# Random-dopant fluctuation of the potential near a contact

Ionized donors under a metal contact are discrete charges at random positions, so the potential at a given depth varies from one lateral position to the next. For independently placed donors of mean density $N_D$, the standard deviation at depth $z\ll W$ is

$$
\sigma_\phi(z)=\frac{q}{\varepsilon}\sqrt{\frac{N_D\,z}{4\pi}} .
$$

This page derives the formula twice, compares the premises, and applies it to the barrier of a Ti contact on n-type Ge.

## Conventions

- SI units are used. $q>0$ is the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity of the semiconductor.
- The metal surface is the plane $z=0$, and the semiconductor fills $z>0$. The depleted layer is $0<z<W$.
- Each donor is a fixed point charge $+q$. The metal is an equipotential.
- Donor counts in separate volumes are independent and Poisson distributed. The variance of each count therefore equals its mean, $N_D$ times the volume.
- $\phi$ is the electrostatic potential, and $\sigma_\phi$ is its standard deviation at a fixed point over the ensemble of donor arrangements.

## Route 1: add up donors and their images

**Step 1: variance of a sum over donors.** Let $\phi_1(\mathbf r,\mathbf r')$ be the potential at $\mathbf r$ due to one donor at $\mathbf r'$. Divide the semiconductor into small cells of volume $\Delta V$ with counts $n_i$. Then $\phi=\sum_i n_i\,\phi_1(\mathbf r,\mathbf r_i)$. The counts are independent with variance $N_D\Delta V$, so for $\Delta V\to0$

$$
\sigma_\phi^2=N_D\int \phi_1^2(\mathbf r,\mathbf r')\,d^3r' .
$$

**Step 2: the potential of one donor.** A donor at depth $z'$ and lateral distance $\rho$ has an image $-q$ at depth $-z'$. With $a=|z-z'|$ and $b=z+z'$,

$$
\phi_1=\frac{q}{4\pi\varepsilon}\left[\frac1{\sqrt{\rho^2+a^2}}-\frac1{\sqrt{\rho^2+b^2}}\right].
$$

**Step 3: the lateral integral.** Substitute $u=\rho^2$ and expand the square:

$$
\int_0^\infty\!\rho\,[\dots]^2d\rho=\frac12\int_0^\infty\!\left[\frac1{u+a^2}+\frac1{u+b^2}-\frac2{\sqrt{(u+a^2)(u+b^2)}}\right]du .
$$

An antiderivative of the bracket on the right is

$$
\ln(u+a^2)+\ln(u+b^2)-4\ln\!\left(\sqrt{u+a^2}+\sqrt{u+b^2}\right).
$$

It tends to $-4\ln2$ for $u\to\infty$ and equals $2\ln(ab)-4\ln(a+b)$ at $u=0$. Half the difference is

$$
\ln\frac{(a+b)^2}{4ab}.
$$

Since $a+b$ is twice the larger of $z$ and $z'$, and $ab=|z^2-z'^2|$, this equals $-\ln(1-t^2)$ for $t=z'/z<1$ and $-\ln(1-t^{-2})$ for $t>1$.

**Step 4: the depth integral.** Let the donor layer extend to infinity in the variance. Expanding both logarithms in powers and integrating term by term gives

$$
\int_0^1\!-\ln(1-t^2)\,dt+\int_1^\infty\!-\ln(1-t^{-2})\,dt
=\sum_{k=1}^\infty\frac1k\left[\frac1{2k+1}+\frac1{2k-1}\right].
$$

Each term equals $4/(4k^2-1)=2\left[1/(2k-1)-1/(2k+1)\right]$, so the sum telescopes to 2.

**Step 5: assemble.** The angular integral gives $2\pi$, and $dz'=z\,dt$ gives a factor $z$:

$$
\sigma_\phi^2=N_D\left(\frac{q}{4\pi\varepsilon}\right)^2 2\pi\cdot 2z=\frac{q^2N_D\,z}{4\pi\varepsilon^2}.
$$

The square root is the stated result.

**What the images do.** In an unbounded, uniformly doped semiconductor without the metal, donors within a distance $R$ of the observation point contribute

$$
N_D\left(\frac{q}{4\pi\varepsilon}\right)^2\int_0^R\frac{4\pi r^2}{r^2}\,dr=\frac{q^2N_DR}{4\pi\varepsilon^2},
$$

which grows without limit as $R$ increases. The metal makes the variance finite, with the depth $z$ in the place of $R$.

## Route 2: treat the donor density as noise and solve Poisson's equation by modes

This route uses no image charges and no potential of a single donor. It holds the potential fluctuation at zero on two planes: the metal at $z=0$ and the depletion edge at $z=W$.

**Step 1: noise of the density.** Let $\delta n=n-N_D$ be the density fluctuation. Independent Poisson counts give

$$
\langle\delta n(\mathbf r)\,\delta n(\mathbf r')\rangle=N_D\,\delta(\mathbf r-\mathbf r').
$$

**Step 2: modes.** Take a lateral square of side $L$ with periodic boundaries. The functions

$$
u_{n\mathbf k}=\sqrt{\frac2W}\,\sin(k_nz)\,\frac{e^{i\mathbf k\cdot\boldsymbol\rho}}{L},\qquad k_n=\frac{n\pi}{W},\quad n=1,2,\dots
$$

are orthonormal, vanish on both planes and satisfy $-\nabla^2u_{n\mathbf k}=(k^2+k_n^2)\,u_{n\mathbf k}$. Let $c_{n\mathbf k}=\int u_{n\mathbf k}^*\,\delta n\,d^3r$. By Step 1, $\langle c_{n\mathbf k}c^*_{m\mathbf k'}\rangle=N_D\,\delta_{nm}\delta_{\mathbf k\mathbf k'}$.

**Step 3: solve Poisson's equation.** From $-\varepsilon\nabla^2\delta\phi=q\,\delta n$,

$$
\delta\phi=\frac q\varepsilon\sum_{n,\mathbf k}\frac{c_{n\mathbf k}\,u_{n\mathbf k}}{k^2+k_n^2}.
$$

The coefficients are uncorrelated, so their contributions to the variance add:

$$
\sigma_\phi^2=\frac{q^2N_D}{\varepsilon^2}\,\frac2W\sum_{n=1}^\infty\sin^2(k_nz)\,\frac1{L^2}\sum_{\mathbf k}\frac1{(k^2+k_n^2)^2}.
$$

**Step 4: the lateral sum.** For $L\to\infty$ it becomes an integral:

$$
\int\frac{d^2k}{(2\pi)^2}\frac1{(k^2+k_n^2)^2}=\frac1{2\pi}\int_0^\infty\frac{k\,dk}{(k^2+k_n^2)^2}=\frac1{4\pi k_n^2}.
$$

**Step 5: the depth sum.** Let $s=z/W$. With $\sin^2x=(1-\cos2x)/2$ and the Fourier series

$$
\sum_{n=1}^\infty\frac{\cos(2\pi ns)}{n^2}=\pi^2\left(s^2-s+\frac16\right),\qquad 0\le s\le1,
$$

one finds

$$
\sum_{n=1}^\infty\frac{\sin^2(n\pi s)}{n^2}=\frac{\pi^2}{2}\,s(1-s).
$$

**Step 6: assemble.** Insert $k_n=n\pi/W$:

$$
\sigma_\phi^2=\frac{q^2N_D}{\varepsilon^2}\cdot\frac2W\cdot\frac{W^2}{4\pi^3}\cdot\frac{\pi^2}{2}s(1-s)
=\frac{q^2N_D\,z}{4\pi\varepsilon^2}\left(1-\frac zW\right).
$$

For $z\ll W$ the bracket tends to 1, and the result of Route 1 follows.

## What each route assumes

Both routes assume independent donors, a uniform mean density, a uniform permittivity, a flat equipotential metal and no mobile charge between the metal and the depletion edge. They differ at that edge.

| | Route 1 | Route 2 |
|---|---|---|
| Description of donors | individual point charges | density noise |
| Role of the metal | supplies image charges | sets $\delta\phi=0$ at $z=0$ |
| Depletion edge | moved to infinity | held at $\delta\phi=0$ |
| Variance | $q^2N_Dz/(4\pi\varepsilon^2)$ | the same times $1-z/W$ |

Route 1 can also stop the donor layer at $W$ while leaving out any response of the edge. The depth integral then loses

$$
\int_{W/z}^\infty-\ln(1-t^{-2})\,dt=\frac zW+\frac16\left(\frac zW\right)^3+\dots
$$

from its value of 2. The variance falls by the fraction $z/(2W)$ to leading order, compared with $z/W$ for the edge held at fixed potential. Both corrections vanish as $z/W\to0$, so the leading result does not depend on which of these two edge conditions is chosen.

The three curves merge near the metal and separate toward the depletion edge, where only the one with the edge held at $\delta\phi=0$ returns to zero. They show $\sigma_\phi$ against $z/W$ for the leading formula and the two edge conditions. With $\sigma_\phi$ in units of $(q/\varepsilon)\sqrt{N_DW/(4\pi)}$, they hold for any doping and depletion width.

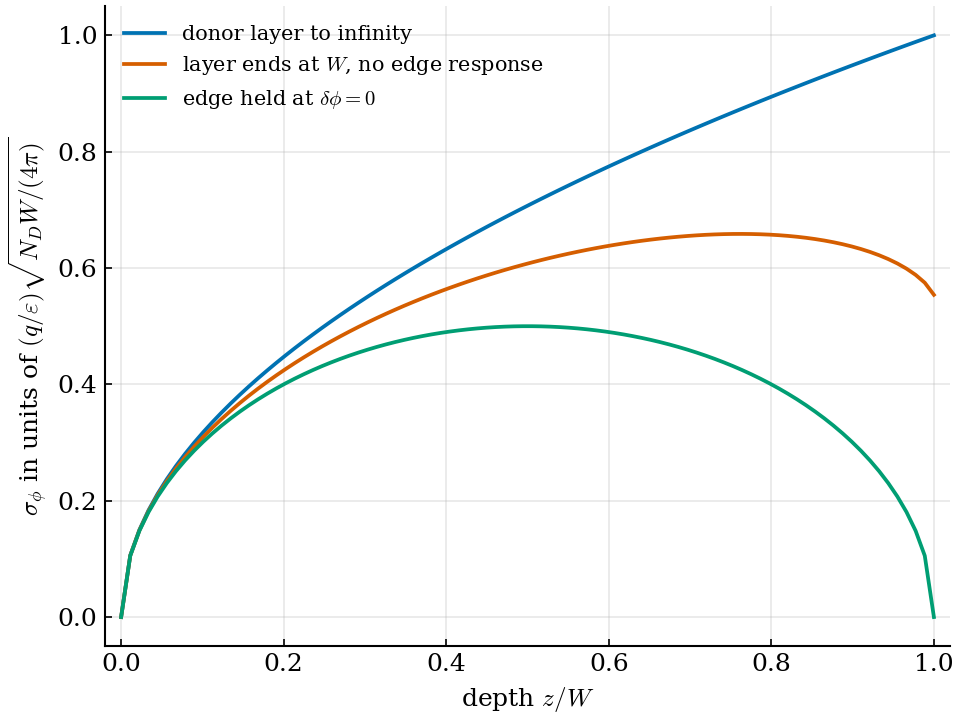

## From potential to barrier spread

Near the metal, take the mean field as uniform with magnitude $E_m$. The electron energy, including the image force, is

$$
U(x)=\Phi_B-qE_mx-\frac{q^2}{16\pi\varepsilon x},
\qquad
x_m=\sqrt{\frac{q}{16\pi\varepsilon E_m}},
$$

where $\Phi_B$ is the barrier without image force and $x_m$ is the depth of the maximum, found from $U'(x_m)=0$. The static $\varepsilon$ is used here too.

A small, smooth perturbation $-q\,\delta\phi$ changes the height of the maximum by $-q\,\delta\phi(x_m)$ to first order, because the slope of $U$ vanishes there. This gives the estimate

$$
\sigma_B\approx q\,\sigma_\phi(x_m).
$$

In the depletion approximation, a total band bending $\psi$ gives $W=\sqrt{2\varepsilon\psi/(qN_D)}$ and $E_m=qN_DW/\varepsilon$. Hence $x_m\propto(N_D\psi)^{-1/4}$ and $\sigma_B\propto N_D^{3/8}\psi^{-1/8}$. At fixed $\psi$, ten times the doping multiplies the spread by 2.37.

## Example: Ti on n-type Ge

The donor density is 5 × 10¹⁸ $\text{cm}^{-3}$, and all donors are taken as ionized. The static dielectric constant of Ge is 16.2 (300 K, compiled value, Ioffe Institute). The band bending is an assumed 0.5 V, so the results below belong to this model contact. Titanium enters as the equipotential plane.

| Quantity | Value |
|---|---|
| Depletion width $W$ | 13.4 nm |
| Depth of the barrier maximum $x_m$ | 0.545 nm |
| Ratio $x_m/W$ | 0.0408 |
| $q\sigma_\phi(x_m)$, leading formula | 16.5 meV |
| $q\sigma_\phi(x_m)$, with the factor $1-x_m/W$ in the variance | 16.1 meV |

## How to read the spread

The standard deviation does not show how the fluctuation is shared among sites. Consider the ball of radius $z$ around the observation point, which touches the metal. For a donor at distance $r$ from the point, the image term in $\phi_1$ contains the distance $R_*$ from the donor to the mirror point at depth $-z$. Averages over directions are

$$
\left\langle\frac1{R_*}\right\rangle=\frac1{2z},\qquad
\left\langle\frac1{R_*^2}\right\rangle=\frac1{4zr}\ln\frac{2z+r}{2z-r}.
$$

The full integral of $(1/r-1/R_*)^2$ over the half-space is $4\pi z$ by Route 1. The share of the variance that comes from the ball is therefore

$$
f=\frac1z\int_0^z\left[1-\frac rz+\frac r{4z}\ln\frac{2z+r}{2z-r}\right]dr=1-\frac38\ln3 ,
$$

or 58.8 percent, whatever the doping.

In the example, with $z=x_m$, the mean number of donors in this ball is 0.00340. The ball thus contains a donor at 0.34 percent of sites, yet it supplies more than half of the variance. Close to such a donor $\phi_1$ grows as $1/r$, and the first-order step from potential to barrier loses its premise.

For sites whose ball is empty, the donors outside it keep their independent Poisson statistics. The standard deviation of the potential energy at $x_m$ over these sites is

$$
q\,\sigma_\phi(x_m)\sqrt{1-f},
$$

which is 10.6 meV here. 